PURE NQR OF SPINS 1, 3/2 AND 5/2: COMMENTS IN THE MARGIN

[1] Conventions. An isolated nucleus of spin I sits in a static electric field gradient V, without a magnetic field. V is traceless, and its principal axes are named so that |Vzz| ≥ |Vyy| ≥ |Vxx|. Then η = (Vxx − Vyy)/Vzz lies between 0 and 1. With C_Q = eQVzz/h,

H = hC_Q/[4I(2I − 1)] · [3Iz² − I(I + 1) + η(Ix² − Iy²)].

C_Q is taken positive. Reversing its sign turns H into −H and leaves the line positions unchanged.

[2] The smallest model: three levels, I = 1. Use the states |x⟩, |y⟩, |z⟩ defined by Ia|a⟩ = 0. Each Ia² gives 0 on |a⟩ and 1 on the other two, so H is already diagonal:

E_z = −hC_Q/2, E_x = hC_Q(1 − η)/4, E_y = hC_Q(1 + η)/4.

The differences are

ν₊ = (3C_Q/4)(1 + η/3), from z to y
ν₋ = (3C_Q/4)(1 − η/3), from z to x
ν₀ = ηC_Q/2, from x to y.

[3] Why all three lines can be driven. With the phases chosen suitably, Ix|y⟩ = i|z⟩, Iy|x⟩ = −i|z⟩ and Iz|x⟩ = i|y⟩. A radio-frequency field along x, y or z therefore drives ν₊, ν₋ or ν₀ respectively.

[4] Numbers. Take a ¹⁴N nucleus (I = 1) in a model nitride film, with assumed C_Q = 2.0 MHz and assumed η = 0.3. Then ν₊ = 1.65 MHz, ν₋ = 1.35 MHz and ν₀ = 0.300 MHz. Since ν₊ ≥ ν₋ ≥ ν₀ for 0 ≤ η ≤ 1, the order assigns the lines, and two of them return both parameters:

C_Q = 2(ν₊ + ν₋)/3, η = 3(ν₊ − ν₋)/(ν₊ + ν₋).

[5] The general H at I = 3/2. Ix² − Iy² = (I₊² + I₋²)/2 links states whose m differs by 2. The pair m = 3/2, −1/2 gives, in units of hC_Q/12, diagonal elements 3 and −3 and coupling √3 η. Its levels are ±√(9 + 3η²). The pair with reversed m repeats them, so there is one line:

ν = (C_Q/2)√(1 + η²/3).

One line cannot fix two parameters: the values of [4] give the same ν as η = 0 with C_Q = 2.030 MHz.

[6] The general H at I = 5/2. The chain m = 5/2, 1/2, −3/2 has, in units of hC_Q/20, diagonal elements 5, −4, −1 and successive couplings √(5/2) η and 3η/√2. Its determinant condition is

ε³ − 7(3 + η²)ε − 20(1 − η²) = 0, E = hC_Q ε/20.

Put r = √(7(3 + η²)/3) and cos 3φ = 10(1 − η²)/r³, with 0 ≤ 3φ ≤ π/2. The roots are 2r cos φ and 2r cos(φ ± 2π/3). The lower and upper gaps are

ν₁ = (√3/10) C_Q r sin φ
ν₂ = (√3/10) C_Q r sin(π/3 − φ).

[7] Why the ratio falls. From [6], ν₂/ν₁ = (√3/2) cot φ − 1/2. As η grows, 1 − η² falls and r rises, so φ rises and the ratio falls. At η = 0 the levels 5, −1, −4 give 2. At η = 1 the levels 0, ±2√7 give 1.

[8] Comparison at the same assumed C_Q and η, the half-integer spins being model nuclei:

I = 1: 0.300, 1.35, 1.65 MHz
I = 3/2: 1.015 MHz
I = 5/2: ν₁ = 0.3281 MHz, ν₂ = 0.5897 MHz, ratio 1.797

For I = 1, η splits a doublet at first order. For I = 3/2 the doublets survive, and η enters the line through η².

The lines ν₊ and ν₋ of I = 1 separate linearly from η = 0, while the lines of the half-integer spins start out flat; for I = 5/2, ν₁ then rises and ν₂ falls. Each frequency is plotted against η and divided by its own value at η = 0, so that C_Q cancels; ν₀, which vanishes there, is left out.

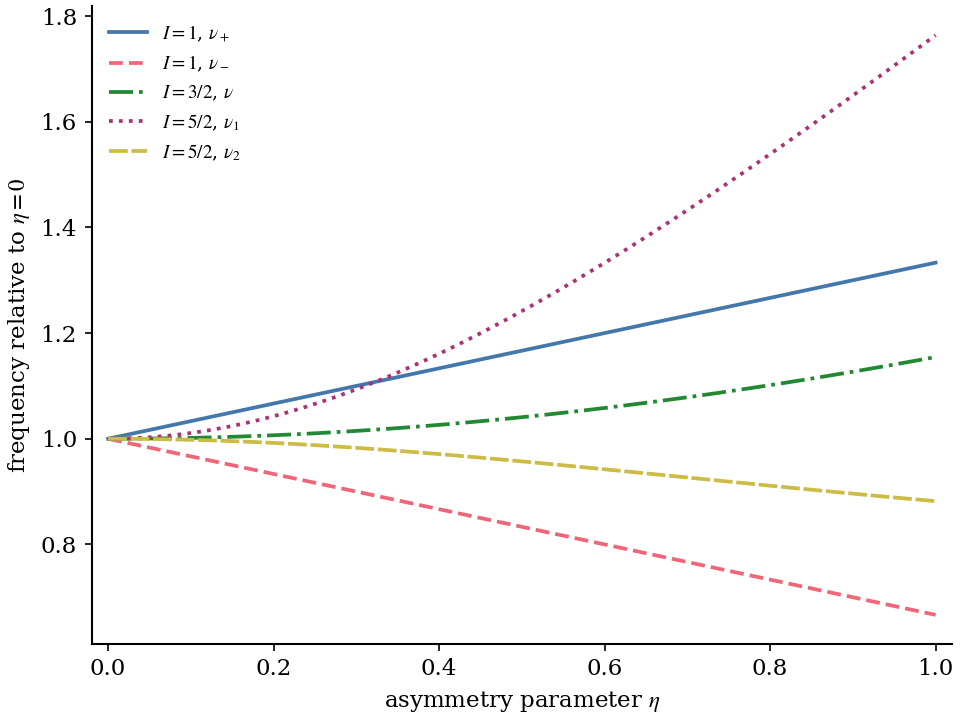

